# Duality relations for two-dimensional two-phase conductors

## 1. Premises and conventions

- The film lies in the $xy$ plane. Its thickness is uniform, and each domain of phase 1 or phase 2 extends through the full thickness. Fields and currents lie in the plane and do not depend on $z$.
- The domain pattern repeats periodically. One cell may contain any number of domains. $\langle\cdot\rangle$ is the average over a cell.
- Transport is local, linear and stationary. Each phase is homogeneous and isotropic, with conductivity $\sigma_i>0$ and resistivity $\rho_i=1/\sigma_i$. Interfaces add no resistance.
- The fields obey
$$\partial_xE_y-\partial_yE_x=0,\qquad \partial_xJ_x+\partial_yJ_y=0 .$$
At an interface this means continuous tangential $\mathbf E$ and continuous normal $\mathbf J$.
- Without magnetic field $\mathbf J=\sigma(\mathbf r)\mathbf E$. The effective conductivity is defined by $\langle\mathbf J\rangle=\sigma_e\langle\mathbf E\rangle$. It is a $2\times2$ matrix in general and a scalar for an isotropic geometry.
- $\sigma_e(a,b)$ means: conductivity $a$ in the regions of phase 1, $b$ in the regions of phase 2, same pattern.

Rotation by 90 degrees is written
$$Q\mathbf u=\hat{\mathbf z}\times\mathbf u=(-u_y,\,u_x),\qquad Q^2=-1,\qquad \mathbf u\cdot Q\mathbf u=0 .$$

## 2. Two lemmas

**Lemma 1 (rotation).** Direct differentiation gives
$$\operatorname{div}(Q\mathbf u)=-(\partial_xu_y-\partial_yu_x),\qquad \operatorname{curl}_z(Q\mathbf u)=\partial_xu_x+\partial_yu_y .$$
So $Q$ turns a curl-free field into a divergence-free one, and vice versa. At interfaces it exchanges tangential and normal components, so the continuity conditions are exchanged too.

**Lemma 2 (products).** Let $\mathbf e$ be periodic and curl-free, $\mathbf j$ periodic and divergence-free. Then
$$\langle\mathbf e\cdot\mathbf j\rangle=\langle\mathbf e\rangle\cdot\langle\mathbf j\rangle .$$
Proof: $\mathbf e=\langle\mathbf e\rangle-\nabla\varphi$ with periodic $\varphi$. Since $\nabla\varphi\cdot\mathbf j=\operatorname{div}(\varphi\,\mathbf j)$, its cell average is a boundary integral, which vanishes by periodicity.

**Uniqueness.** For given $\langle\mathbf E\rangle$ the Lax–Milgram theorem supplies a periodic solution. Let $\mathbf e$ be the difference of two solutions. It is curl-free with zero mean, and $\sigma\mathbf e$ is divergence-free. Lemma 2 gives $\langle\sigma\,\mathbf e\cdot\mathbf e\rangle=0$, hence $\mathbf e=0$.

## 3. Exchange of the phases

Let $\mathbf E,\mathbf J$ solve the original problem. Put $g=\sqrt{\sigma_1\sigma_2}$ and define
$$\mathbf E^*=\frac1g\,Q\mathbf J,\qquad \mathbf J^*=g\,Q\mathbf E .$$

1. By Lemma 1, $\mathbf E^*$ is curl-free and $\mathbf J^*$ is divergence-free.
2. Their local relation follows from $\mathbf E=\mathbf J/\sigma$:
$$\mathbf J^*=\frac g\sigma\,Q\mathbf J=\frac{\sigma_1\sigma_2}{\sigma}\,\mathbf E^* .$$
The factor equals $\sigma_2$ in regions of phase 1 and $\sigma_1$ in regions of phase 2. The starred fields therefore solve the problem with exchanged phases.
3. Let $\sigma_e^*$ be the effective matrix of the exchanged medium. Averaging the definitions gives
$$g\,Q\langle\mathbf E\rangle=\langle\mathbf J^*\rangle=\sigma_e^*\langle\mathbf E^*\rangle=\frac1g\,\sigma_e^*\,Q\,\sigma_e\langle\mathbf E\rangle .$$
4. $\langle\mathbf E\rangle$ is arbitrary, so
$$Q^{-1}\sigma_e^*\,Q\,\sigma_e=\sigma_1\sigma_2\,\mathbb 1 .$$

For an isotropic geometry both matrices are scalars, which commute with $Q$:
$$\boxed{\;\sigma_e(\sigma_1,\sigma_2)\,\sigma_e(\sigma_2,\sigma_1)=\sigma_1\sigma_2\;}$$

If instead the matrices are diagonal in $x,y$, the rotation exchanges the diagonal elements, and $\sigma_{e,xx}\,\sigma^*_{e,yy}=\sigma_1\sigma_2$.

*Stripes as a check.* Let stripes run along $x$, with area fraction $p$ of phase 1. Conductances add along the stripes, so $\sigma_{e,xx}=p\sigma_1+(1-p)\sigma_2$. Resistances add across them, so after exchange
$$\sigma^*_{e,yy}=\left[\frac p{\sigma_2}+\frac{1-p}{\sigma_1}\right]^{-1}=\frac{\sigma_1\sigma_2}{p\sigma_1+(1-p)\sigma_2}.$$
The product is $\sigma_1\sigma_2$.

**Interchangeable phases.** Call the phases interchangeable if exchanging them leaves the effective conductivity unchanged: $\sigma_e(\sigma_1,\sigma_2)=\sigma_e(\sigma_2,\sigma_1)$. For an isotropic geometry the boxed relation then gives
$$\boxed{\;\sigma_e=\sqrt{\sigma_1\sigma_2}\;}$$

A checkerboard satisfies both conditions. Shifting it by one square exchanges the phases, and a shift does not alter $\sigma_e$. Rotation by 90 degrees about the centre of a square reproduces the pattern, so $\sigma_e$ commutes with $Q$. By Lemma 2, $\mathbf a\cdot\sigma_e\mathbf b=\langle\sigma\,\mathbf E^a\cdot\mathbf E^b\rangle$ for solutions with mean fields $\mathbf a,\mathbf b$, so $\sigma_e$ is symmetric. A symmetric $2\times2$ matrix that commutes with $Q$ is a scalar.

## 4. Weak magnetic field: local law

Apply $\mathbf B=B\hat{\mathbf z}$. The pattern does not depend on $B$. To first order in $B$ each phase obeys
$$\mathbf E=\rho_i\mathbf J+R_iB\,Q\mathbf J ,$$
where $R_i$ is the Hall coefficient. With current along $x$ this reads $E_y=R_iBJ_x$, so $R_i$ is positive for holes and negative for electrons in a single-carrier model. Inversion to first order gives
$$\mathbf J=\sigma_i\mathbf E+h_i\,Q\mathbf E,\qquad h_i=-R_iB\,\sigma_i^2 .$$

From here on the geometry is isotropic at $B=0$, so $\sigma_e$ is a scalar, and $\sigma_1\neq\sigma_2$.

## 5. First-order change of the effective conductivity

Let $\mathbf E^a$, $a=x,y$, be the solution at $B=0$ with $\langle\mathbf E^a\rangle=\hat{\mathbf a}$, and $\mathbf J^a=\sigma\mathbf E^a$. These fields are taken per unit applied field. Let $\tilde{\mathbf E}^b,\tilde{\mathbf J}^b$ be the solution with $B$ and $\langle\tilde{\mathbf E}^b\rangle=\hat{\mathbf b}$. Applying Lemma 2 twice,
$$\begin{aligned}
(\tilde\sigma_e)_{ab}&=\hat{\mathbf a}\cdot\langle\tilde{\mathbf J}^b\rangle=\langle\mathbf E^a\cdot\tilde{\mathbf J}^b\rangle\\
&=\langle\mathbf J^a\cdot\tilde{\mathbf E}^b\rangle+\langle h\,\mathbf E^a\cdot Q\tilde{\mathbf E}^b\rangle\\
&=\sigma_e\delta_{ab}+\langle h\,\mathbf E^a\cdot Q\tilde{\mathbf E}^b\rangle .
\end{aligned}$$

*Replacing $\tilde{\mathbf E}^b$ by $\mathbf E^b$.* The difference $\mathbf e=\tilde{\mathbf E}^b-\mathbf E^b$ is curl-free with zero mean, and $\tilde{\mathbf J}^b-\mathbf J^b=\sigma\mathbf e+hQ\tilde{\mathbf E}^b$ is divergence-free. Lemma 2 and $\mathbf e\cdot Q\mathbf e=0$ give
$$\langle\sigma\,\mathbf e\cdot\mathbf e\rangle=-\langle h\,\mathbf e\cdot Q\mathbf E^b\rangle .$$
By the Cauchy–Schwarz inequality the root mean square of $\mathbf e$ is at most $\max|h|/\min\sigma$ times that of $\mathbf E^b$. So $\mathbf e$ is of order $B$, and it enters $\tilde\sigma_e$ at order $B^2$.

To first order the correction is thus $\langle h\,\mathbf E^a\cdot Q\mathbf E^b\rangle$. It is antisymmetric in $a,b$. With
$$D=E^x_xE^y_y-E^x_yE^y_x=\mathbf E^y\cdot Q\mathbf E^x$$
the result is
$$\tilde\sigma_e=\sigma_e+h_eQ,\qquad h_e=\langle hD\rangle=h_1w_1+h_2w_2 ,$$
where $w_i$ is the contribution of phase $i$ to $\langle D\rangle$.

## 6. Two sum rules fix the weights

**First rule.** $Q\mathbf E^x$ is divergence-free and $\mathbf E^y$ is curl-free. Lemma 2 gives
$$w_1+w_2=\langle\mathbf E^y\cdot Q\mathbf E^x\rangle=\hat{\mathbf y}\cdot Q\hat{\mathbf x}=1 .$$

**Second rule.** $Q\mathbf J^x$ is curl-free and $\mathbf J^y$ is divergence-free. Locally $\mathbf J^y\cdot Q\mathbf J^x=\sigma^2D$, so
$$\sigma_1^2w_1+\sigma_2^2w_2=\langle\mathbf J^y\rangle\cdot Q\langle\mathbf J^x\rangle=\sigma_e^2 .$$

Solving the pair,
$$w_1=\frac{\sigma_e^2-\sigma_2^2}{\sigma_1^2-\sigma_2^2},\qquad w_2=\frac{\sigma_e^2-\sigma_1^2}{\sigma_2^2-\sigma_1^2}.$$
The geometry enters the weights through $\sigma_e$ alone.

## 7. Hall relation

Inverting $\tilde\sigma_e$ to first order gives $\langle\mathbf E\rangle=\rho_e\langle\mathbf J\rangle+R_eB\,Q\langle\mathbf J\rangle$ with $\rho_e=1/\sigma_e$ and $R_eB=-h_e/\sigma_e^2$. Inserting $h_i=-R_iB\sigma_i^2$,
$$R_e=R_1\frac{\sigma_1^2w_1}{\sigma_e^2}+R_2\frac{\sigma_2^2w_2}{\sigma_e^2}.$$
By the second rule the two coefficients add to 1. Call the second one $f$. Then $R_e=R_1+f\,(R_2-R_1)$, with
$$f=\frac{\sigma_2^2(\sigma_e^2-\sigma_1^2)}{\sigma_e^2(\sigma_2^2-\sigma_1^2)}=\frac{\rho_e^2-\rho_1^2}{\rho_2^2-\rho_1^2}.$$
The last form follows on dividing numerator and denominator by $\sigma_1^2\sigma_2^2\sigma_e^2$. For $R_1\neq R_2$,
$$\boxed{\;\frac{R_e-R_1}{R_2-R_1}=\frac{\rho_e^2-\rho_1^2}{\rho_2^2-\rho_1^2}\;}$$

**Interchangeable phases.** Here $\rho_e^2=\rho_1\rho_2$, so $f=\rho_1/(\rho_1+\rho_2)$ and
$$R_e=\frac{\rho_2R_1+\rho_1R_2}{\rho_1+\rho_2}.$$
If both $R_i$ are negative, define Hall mobilities $\mu_i=-R_i\sigma_i$ and $\mu_e=-R_e\sigma_e$. Substitution gives
$$\mu_e=\frac{\sqrt{\sigma_1\sigma_2}}{\sigma_1+\sigma_2}\,(\mu_1+\mu_2).$$

## 8. Check on a solvable geometry

Take a disk of phase 1 with radius $\sqrt p$, coated by phase 2 out to radius 1, where $0<p<1$. Outside lies a uniform medium that is to be chosen so that its field stays uniform.

Write vectors as complex numbers, $u=u_x+iu_y$. Then $Q$ is multiplication by $i$, and $J=\lambda E$ with $\lambda_i=\sigma_i+ih_i$. Let $\zeta=x+iy$ and use the fields

- core: $E=C$,
- shell: $E=A+\bar G/\bar\zeta^{\,2}$,
- outside: $E=1$, $J=\lambda_e$.

Each is curl-free and divergence-free. Continuity of tangential $E$ and normal $J$ at the two circles requires
$$C=A-\frac Gp,\qquad \lambda_1C=\lambda_2A+\bar\lambda_2\frac Gp,\qquad 1=A-G,\qquad \lambda_e=\lambda_2A+\bar\lambda_2G .$$
Elimination yields
$$\lambda_e=\frac{\lambda_2(\lambda_1+\bar\lambda_2)+p\,\bar\lambda_2(\lambda_1-\lambda_2)}{\lambda_1+\bar\lambda_2-p(\lambda_1-\lambda_2)} .$$
Since the outside field is undisturbed, scaled copies can be packed into a cell without changing its effective conductivity $\lambda_e$. As the uncovered area tends to zero, a two-phase medium results.

At $B=0$,
$$\sigma_e=\sigma_2\,\frac{(1+p)\sigma_1+(1-p)\sigma_2}{(1-p)\sigma_1+(1+p)\sigma_2}.$$
Multiplying by the same expression with $\sigma_1$ and $\sigma_2$ exchanged gives $\sigma_1\sigma_2$. The term of $\lambda_e$ linear in $B$ is $ih_e$, and $R_e=-h_e/(B\sigma_e^2)$ reproduces the boxed Hall relation for every $p$.

## 9. Numerical illustration: a model VO$_2$ film within the transition

The film is modelled as a mixture of metallic domains (phase 1) and insulating domains (phase 2) that satisfies the premises above. All phase parameters are assumed, and they are kept the same at both stages considered:

| | phase 1 | phase 2 |
|---|---|---|
| conductivity (S/cm) | 2000 | 1 |
| electron density (cm$^{-3}$) | 10²² | 10¹⁹ |

The Hall coefficients are modelled by $R_i=-1/(en_i)$, with $e$ the elementary charge. This gives $R_1=$ −6.24 × 10⁻⁴ cm$^3$/C and $R_2=$ −0.624 cm$^3$/C. The Hall mobilities are 1.25 and 0.624 cm$^2$/(V s).

**Stage A: isotropic pattern, phases assumed interchangeable.**

- Conductivity: $\sigma_e=\sqrt{\sigma_1\sigma_2}=$ 44.7 S/cm.
- Hall coefficient: $R_e=$ −9.36 × 10⁻⁴ cm$^3$/C.
- Apparent electron density: $-1/(eR_e)=$ 6.67 × 10²¹ cm$^{-3}$.
- Apparent Hall mobility: $\mu_e=$ 0.0418 cm$^2$/(V s), less than a tenth of the mobility in either phase. The factor $\sqrt{\sigma_1\sigma_2}/(\sigma_1+\sigma_2)=$ 0.0223 causes the reduction.

**Stage B: isotropic pattern, otherwise unknown.** Let the film conductivity be given as 400 S/cm, which is 0.200 of the metallic value.

- The Hall relation yields $R_e=$ −6.28 × 10⁻⁴ cm$^3$/C. Its magnitude exceeds that of $R_1$ by 0.60 %.
- The same pattern with the phases exchanged would have the conductivity $\sigma_1\sigma_2/\sigma_e=$ 5.00 S/cm.

In this model the Hall coefficient at stage B is within one percent of its metallic value, although the conductivity is well below the metallic one.

The Hall coefficient falls steeply in magnitude as the film conductivity rises from the insulating value, then levels off near its metallic value while the conductivity is still far from its own. Plotted is $R_e/R_1$ from the Hall relation against $\sigma_e$ for isotropic patterns, with the phase conductivities fixed at 2000 and 1 S/cm and the electron densities at 10²² and 10¹⁹ cm$^{-3}$. The vertical lines mark the conductivities of stages A and B.

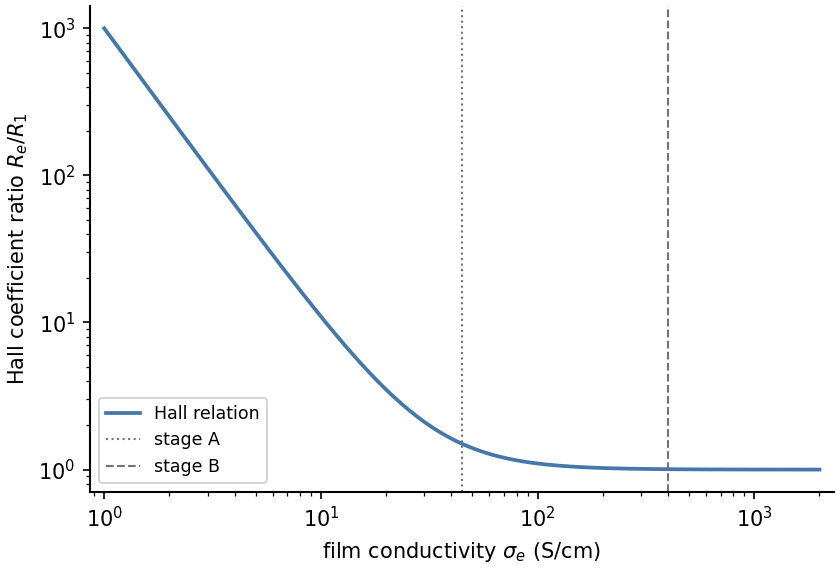

